# Two facets, one guide: reflection ripple in a compact circuit model

## Problem

A straight single-mode silicon nitride guide runs between two cleaved edge facets 5 mm apart. Light enters from a fibre at the first facet and leaves into a fibre at the second. I treat the chip as a model system, with these data:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| facet separation | $L$ | 5 mm | given |
| vacuum wavelength at band centre | $\lambda_0$ | 1550 nm | given |
| effective index at $\lambda_0$ | $n$ | 1.6 | assumed |
| group index, constant over the band | $n_g$ | 2.0 | assumed |
| propagation loss | $a$ | 0.5 dB/cm | assumed |
| power coupling between fibre mode and guide mode, per facet | $\eta$ | 0.6 | assumed |
| frequency points per ripple period | $N$ | 8 | given |
| index error from fabrication, uniform along the guide | $\delta n$ | 0.001 | assumed |
| ripple allowed after coating, peak to peak | $\rho_c$ | 0.1 dB | given |

Each facet reflects the guide mode like a plane wave at normal incidence on a step from index $n$ to index 1. The fibres send nothing back to the facets. Over one ripple period I hold $a$, $\eta$ and the facet reflection constant.

Find:

1. the transmission amplitude of the cascade, and the formula for its ripple;
2. the highest and lowest transmission and the ripple in dB;
3. the ripple period, and the smallest ripple that a grid of $N$ points per period can report;
4. what the index error $\delta n$ does to the position and to the depth of the ripple;
5. the mean and the standard deviation of the transmission at one fixed frequency, over dies whose round-trip phase is random;
6. the facet reflectance that brings the ripple down to $\rho_c$, first with both facets coated alike, then with one coated.

## Conventions

Fields vary as $e^{-i\omega t}$, so a forward wave carries $e^{+i\beta z}$. Wave amplitudes are normalised so that their squared magnitude is power. A block has a transmission amplitude $t_j$ and a reflection amplitude $r_j$. Here $r_1$ and $r_2$ are the reflections **facing the guide**: each is what a wave inside the guide meets on arriving at that block.

The guide has the one-way amplitude

$$p=\sqrt{A}\,e^{i\beta L},\qquad A=|p|^2=10^{-aL/10},$$

with $a$ in dB per unit length. Transmission in dB means $10\log_{10}T$ with $T=|t|^2$.

## Solution

### 1. The cascade formula

I send unit amplitude into block 1 from outside and name four waves inside:

- $f_1$, forward, leaving block 1;
- $f_2$, forward, arriving at block 2;
- $g_2$, backward, leaving block 2;
- $g_1$, backward, arriving at block 1.

The blocks and the guide tie them together:

$$f_1=t_1+r_1g_1,\qquad f_2=p f_1,\qquad g_2=r_2f_2,\qquad g_1=p g_2 .$$

The last three give $g_1=r_2p^2f_1$. I put this into the first:

$$f_1\left(1-r_1r_2p^2\right)=t_1 .$$

The output is $t=t_2f_2=t_2pf_1$, hence

$$\boxed{t=\frac{t_1\,p\,t_2}{1-r_1r_2p^2}}$$

The numerator holds one passage of the guide. The denominator holds one round trip, which is why $p$ appears there squared.

**Check by field continuity.** The formula must reproduce a lossless slab of index $n$ in a medium of index 1, where I can match fields directly. Let $\delta=\beta L$, and let $H$ be the magnetic field scaled so that $H=E$ for a forward wave outside. Inside, a forward wave has $H=nE$ and a backward wave has $H=-nE$. The fields at the two faces then obey

$$\begin{pmatrix}E(0)\\H(0)\end{pmatrix}=\begin{pmatrix}\cos\delta&-\tfrac{i}{n}\sin\delta\\-in\sin\delta&\cos\delta\end{pmatrix}\begin{pmatrix}E(L)\\H(L)\end{pmatrix}.$$

At the exit $E(L)=H(L)=t$. At the entrance an incident unit wave and a reflected wave give $E(0)+H(0)=2$. Adding the two rows,

$$t=\frac{2}{2\cos\delta-i\left(n+1/n\right)\sin\delta}.$$

For the cascade I use $r_1=r_2=(n-1)/(n+1)$ and $t_1t_2=1-r_1^2=4n/(n+1)^2$, with $p=e^{i\delta}$:

$$t=\frac{4n}{(n+1)^2e^{-i\delta}-(n-1)^2e^{i\delta}}=\frac{4n}{4n\cos\delta-2i(n^2+1)\sin\delta}.$$

Division by $2n$ above and below gives the slab result, in magnitude and in phase.

**Ripple.** I write the round-trip factor as

$$r_1r_2p^2=Xe^{i\phi},\qquad X=|r_1r_2|A<1 .$$

With $T_0=|t_1pt_2|^2$, the transmission with the denominator set to 1, the power transmission is

$$T(\phi)=\frac{T_0}{1-2X\cos\phi+X^2}.$$

As the frequency moves, $\phi$ runs through full turns. The peak stands at $\phi=0$ and the trough at $\phi=\pi$:

$$T_{\max}=\frac{T_0}{(1-X)^2},\qquad T_{\min}=\frac{T_0}{(1+X)^2}.$$

The peak-to-peak ripple is $10\log_{10}(T_{\max}/T_{\min})$. The squares turn the factor 10 into 20:

$$\boxed{\rho=20\log_{10}\frac{1+X}{1-X}\ \text{dB}}$$

The coupling amplitudes $t_1$ and $t_2$ have cancelled. The ripple depends on the two inward-facing reflections and the round-trip loss.

### 2. Levels and ripple

The facet reflection is

$$r=\frac{n-1}{n+1},\qquad R=r^2 .$$

With $n=$ 1.6 this gives $r=$ 0.231 and $R=$ 5.33 %. Of the power that arrives at a facet from inside, the fraction $R$ returns and the fraction $\eta$ enters the fibre mode. The remainder, $1-\eta-R=$ 0.347, is radiated. It is not negative, as a passive facet requires.

The one-way loss is $aL=$ 0.5 dB/cm × 5 mm = 0.250 dB, so $A=$ 0.944. The round-trip magnitude follows:

$$X=RA .$$

Its value is 0.0503. The single-pass transmission is $T_0=\eta^2A=$ 0.340, or −4.69 dB. The extremes are:

| Level | Expression | Value |
|---|---|---|
| peak | $10\log_{10}[T_0/(1-X)^2]$ | −4.24 dB |
| single pass | $10\log_{10}T_0$ | −4.69 dB |
| trough | $10\log_{10}[T_0/(1+X)^2]$ | −5.11 dB |

The ripple is the difference between the first and the last line:

$$\rho=20\log_{10}\frac{1+X}{1-X},$$

which comes to **0.874 dB peak to peak**.

### 3. Period and frequency grid

Near the centre frequency $\nu_0=c/\lambda_0$ a constant group index means

$$\beta(\nu)=\beta_0+\frac{2\pi n_g}{c}(\nu-\nu_0).$$

The reflections are real and positive, so $\phi=2\beta L$. One period is a change of $2\pi$ in $\phi$:

$$\frac{4\pi n_gL}{c}\,\Delta\nu=2\pi\quad\Rightarrow\quad\Delta\nu=\frac{c}{2n_gL}.$$

This gives $\Delta\nu=$ 15.0 GHz. To first order in $\Delta\nu/\nu_0$ the period in wavelength is $\lambda_0^2/(2n_gL)=$ 0.120 nm.

A circuit simulation evaluates $T$ on a grid. If the grid step equals $\Delta\nu$, every point has the same $\phi$ modulo $2\pi$, and the simulation reports zero ripple whatever the value of $X$.

Now I take an even number $N$ of equally spaced points per period. The point nearest the peak misses it by a phase $u$ with $|u|\le\pi/N$. Because $N$ is even, another point lies half a period further on and misses the trough by the same $u$. The grid therefore reports

$$\rho_N(u)=10\log_{10}\frac{1+2X\cos u+X^2}{1-2X\cos u+X^2}.$$

As $|u|$ grows, $\cos u$ falls, the numerator falls and the denominator rises. The smallest report belongs to $|u|=\pi/N$.

For $N=$ 8 the grid step is $\Delta\nu/N=$ 1.87 GHz and the smallest report is 0.807 dB. The grid then misses 0.0669 dB of the full ripple.

### 4. Fabrication error: position and depth

**Position.** I hold $n_g$ fixed and let the index error add a constant to the propagation constant:

$$\beta(\nu)=\beta_0+\frac{2\pi}{c}\left[n_g(\nu-\nu_0)+\nu_0\,\delta n\right].$$

A given peak keeps its value of $2\beta L$, so the bracket must keep its value as $\delta n$ is switched on. The peak moves by

$$\delta\nu=-\frac{\nu_0\,\delta n}{n_g}.$$

For $\delta n=$ 0.001 this is −96.7 GHz. Counted in periods, the slide is

$$\frac{|\delta\nu|}{\Delta\nu}=\frac{2L\,\delta n}{\lambda_0},$$

which is 6.45 periods. An index error of $\lambda_0/(2L)=$ 1.55 × 10⁻⁴ is enough for one whole period.

The cleave position acts on the same phase. At $\nu_0$ a length error $\delta L$ changes $2\beta_0L$ by $4\pi n\,\delta L/\lambda_0$. One period therefore corresponds to $\delta L=\lambda_0/(2n)=$ 484 nm.

**Depth.** The index error also changes the facet reflection. With $A$ held fixed, $X=A(n-1)^2/(n+1)^2$ and

$$\frac{dX}{dn}=\frac{4X}{n^2-1}.$$

From $\rho=(20/\ln10)\,[\ln(1+X)-\ln(1-X)]$ I get

$$\frac{d\rho}{dX}=\frac{40}{\ln10}\,\frac{1}{1-X^2},$$

and the product of the two slopes is

$$\frac{d\rho}{dn}=\frac{40}{\ln 10}\,\frac{4X}{(1-X^2)(n^2-1)}.$$

To first order in $\delta n$ the depth changes by 0.00225 dB. So the error that slides the ripple through 6.45 periods alters its depth by less than one hundredth of $\rho$. In this model the nominal layout fixes the depth far more tightly than the phase.

### 5. Spread over dies at a fixed frequency

I take $\phi$ as uniformly distributed between 0 and $2\pi$ over the dies, with $T_0$ and $X$ the same on each. Since $X<1$, the logarithm expands as

$$\ln\left(1-Xe^{i\phi}\right)=-\sum_{m=1}^{\infty}\frac{X^m}{m}e^{im\phi}.$$

The denominator of $T$ is $|1-Xe^{i\phi}|^2$, whose logarithm is twice the real part of this series. Therefore

$$10\log_{10}T=10\log_{10}T_0+\frac{20}{\ln10}\sum_{m=1}^{\infty}\frac{X^m}{m}\cos m\phi .$$

Each cosine averages to zero. The mean of the dB values is the single-pass level, −4.69 dB.

For the variance, cross terms between different $m$ average to zero and each $\cos^2m\phi$ averages to $1/2$:

$$\sigma=\frac{20}{\ln10}\sqrt{\frac12\sum_{m=1}^{\infty}\frac{X^{2m}}{m^2}} .$$

The standard deviation is 0.309 dB.

Averaging the power itself gives another number. The geometric series $1/(1-Xe^{i\phi})=\sum_{m\ge0} X^me^{im\phi}$ has the mean squared magnitude $\sum_{m\ge0} X^{2m}$, so

$$\langle T\rangle=\frac{T_0}{1-X^2}.$$

This lies 0.0110 dB above the single-pass level. A die average therefore has to state whether it was taken over dB values or over power.

### 6. Coating specification

I invert the ripple formula for the allowed round-trip magnitude. With $q=10^{\rho_c/20}$,

$$q=\frac{1+X_c}{1-X_c}\quad\Rightarrow\quad X_c=\frac{q-1}{q+1}.$$

For $\rho_c=$ 0.1 dB this is $X_c=$ 0.00576.

**Both facets coated alike.** Then $|r_1r_2|$ is the common reflectance $R_b$, and

$$R_b=\frac{X_c}{A},$$

which is 0.610 %.

**One facet coated.** The other keeps $R=$ 5.33 %. Now $|r_1r_2|=\sqrt{R_sR}$, where $R_s$ is the reflectance of the coated facet. Setting $\sqrt{R_sR}\,A=X_c$ gives

$$R_s=\frac{1}{R}\left(\frac{X_c}{A}\right)^2=\frac{R_b^2}{R},$$

which is 0.0698 %. The single coating must reflect less than each of the paired coatings by the factor $R/R_b=$ 8.73. The reason is that one coating has to supply the whole reduction of the product of the two reflections.

The plot below shows the ripple against the reflectance of each coated facet, with the one-way loss held at 0.250 dB and any uncoated facet at $R=$ 5.33 %. The two curves meet at the uncoated reflectance. Below it the curve for one coating falls more slowly, so it reaches the allowed 0.1 dB only at a much lower reflectance.

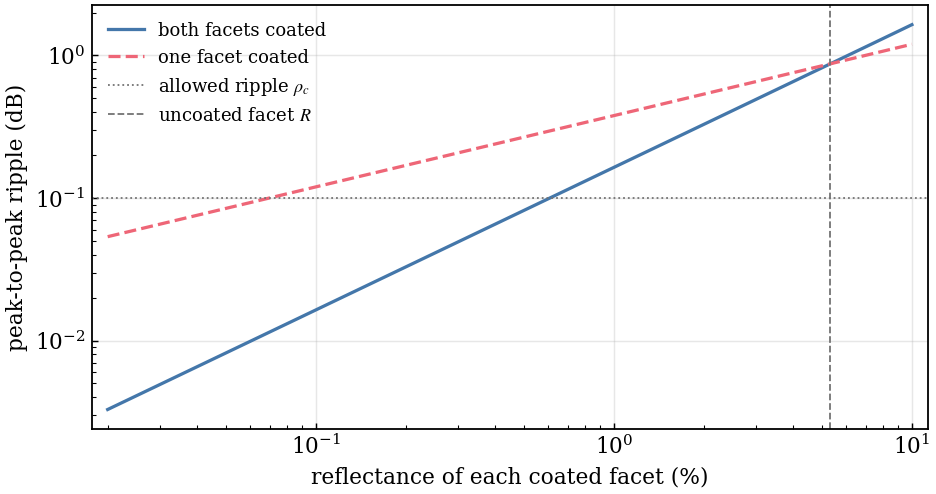

## Results

| Quantity | Value |
|---|---|
| round-trip magnitude $X$ | 0.0503 |
| ripple, peak to peak | 0.874 dB |
| ripple period | 15.0 GHz |
| smallest ripple reported with 8 points per period | 0.807 dB |
| slide of the ripple for $\delta n=$ 0.001 | 6.45 periods |
| mean and standard deviation over dies | −4.69 dB and 0.309 dB |
| reflectance for 0.1 dB, both facets coated | 0.610 % |
| reflectance for 0.1 dB, one facet coated | 0.0698 % |

These values belong to the model with the assumed indices, loss and coupling. The cascade formula itself used linear blocks, one mode in the guide, a steady monochromatic wave and $r_1r_2p^2\ne1$. The ripple formula used in addition $X<1$, and values of $T_0$ and $X$ that stay constant over one period.